# Load-line criterion for thyristor clamps: does the on-branch end at the holding point?

A thyristor clamp is fed from a supply $V_s$ through a series resistance $R_s$. Let $V(I)$ be its static voltage in the conducting state at current $I$, and let the holding point $(V_h, I_h)$ be the minimum of this curve. A steady on-state is an intersection with the load line:

$$F(I) \equiv V(I) + R_s I = V_s .$$

The clamp is latch-free if this equation has no solution in the conducting state.

## Where the assumption enters

The load-line criterion assumes that the conducting state starts at $I_h$ and that $V$ rises from there. Then $F$ also rises, its smallest value is $F(I_h)$, and no on-state exists if

$$V_s < V_h + R_s I_h .$$

For a stiff supply, $R_s \to 0$, this becomes $V_s < V_h$.

Now drop the assumption that the branch starts at $I_h$. Let it continue smoothly to lower currents, where $V$ rises again as $I$ falls. At the holding point $V'(I_h)=0$, so

$$F'(I_h) = R_s > 0 .$$

A small step to lower current therefore reduces $F$. The minimum of the device voltage is at $I_h$, but the minimum of $F$ is below $I_h$.

## The first correction

Let $V$ be convex over the conducting range and three times continuously differentiable near $I_h$, with $I_h$ inside the range and curvature $\kappa = V''(I_h) > 0$. Near the holding point,

$$F(I) \approx V_h + \tfrac12 \kappa (I-I_h)^2 + R_s I .$$

Setting the derivative to zero gives

$$I^* \approx I_h - \frac{R_s}{\kappa},$$

and inserting this current gives the corrected limit for a latch-free clamp:

$$V_s < V_c, \qquad V_c = V_h + R_s I_h - \frac{R_s^2}{2\kappa} + O(R_s^3).$$

The correction lowers the permitted supply voltage. It is quadratic in $R_s$, so it vanishes for a stiff supply. The condition $V_s < V_h$ excludes an on-state for every $R_s \ge 0$, because $F(I) \ge V_h$ at every current of the branch.

## A model clamp on a 1.8 V I/O supply

The following clamp is a model with assumed parameters: $V_h =$ 1.4 V, $I_h =$ 420 mA and $R_s =$ 1 Ω. Its assumed conducting branch is

$$V(I) = V_h + R\left[I-I_h + I_0\left(e^{-(I-I_h)/I_0}-1\right)\right],$$

with $R =$ 2 Ω and $I_0 =$ 200 mA. The slope is $R\,[1-e^{-(I-I_h)/I_0}]$. It is zero at $I_h$, negative below it, and approaches $R$ at high current. The curvature at the holding point is $\kappa = R/I_0$. The branch is assumed to extend down to 200 mA, with the blocking state confined to smaller currents.

For this branch the minimum of $F$ can be found without the quadratic approximation. Setting $F'=0$ gives

$$I^* = I_h - I_0 \ln\left(1+\frac{R_s}{R}\right),$$

and hence

$$V_c = V_h + R_s I_h - \Delta, \qquad \Delta = I_0\left[(R+R_s)\ln\left(1+\frac{R_s}{R}\right)-R_s\right].$$

For small $R_s$, $\Delta$ reduces to $I_0R_s^2/(2R) = R_s^2/(2\kappa)$, in agreement with the general correction.

| Treatment | Reduction of limit (mV) | Limit on $V_s$ (V) |
|---|---:|---:|
| Branch starts at $I_h$ | 0 | 1.820 |
| First correction | 50 | 1.770 |
| Full model branch | 43.3 | 1.777 |

The first correction is 12 % of the resistive term $R_s I_h$. It is larger than the original margin of 20 mV, so it reverses the verdict: the uncorrected criterion calls the clamp latch-free, whereas both corrected limits lie below the supply voltage.

## Is the extra on-state stable?

Solving $F(I)=V_s$ for the model branch gives two currents, 286 mA and 397 mA. Both are below $I_h$. To test their stability, let the loop have a series inductance $L$ and no shunt capacitance, and let the clamp follow its static curve:

$$L\frac{dI}{dt} = V_s - F(I).$$

A small deviation $\delta I$ obeys $L\,d(\delta I)/dt = -F'(I)\,\delta I$. It decays if $F'(I)>0$, that is, if $V'(I)>-R_s$. The higher current meets this condition and the lower one does not. This model clamp can therefore stay on at 397 mA, although its current is below the holding current.

The solutions of $F(I)=V_s$ are the crossings of the plotted curve $F(I)$ with the supply line, drawn for the model branch with $R_s =$ 1 Ω and $V_s =$ 1.8 V. From $I_h$ upwards the curve stays above the supply line, so a branch that started there would have no on-state. Both crossings lie below $I_h$, and $F$ falls through the lower one and rises through the higher, stable one.

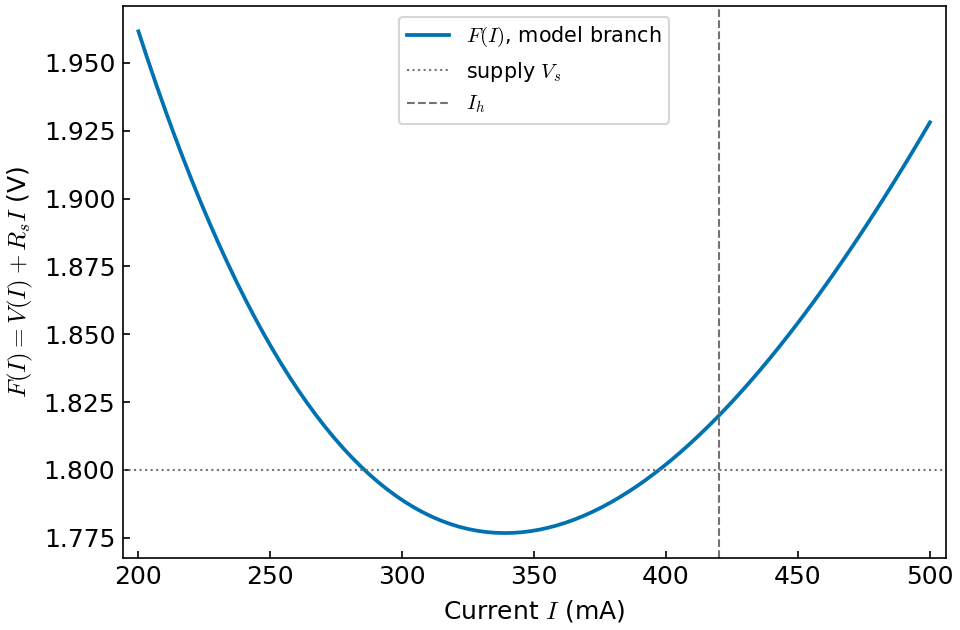

## Consequence for the design

For fixed $V_s$, $V_h$, $R_s$ and $\kappa$, the corrected criterion requires, to first correction,

$$I_h > \frac{V_s-V_h}{R_s} + \frac{R_s}{2\kappa}.$$

In the model, the first term is 400 mA and the sum is 450 mA. The full branch requires 443 mA. A latch-free design that relies on a high holding current thus needs the curvature of the characteristic at the holding point as well as the point itself.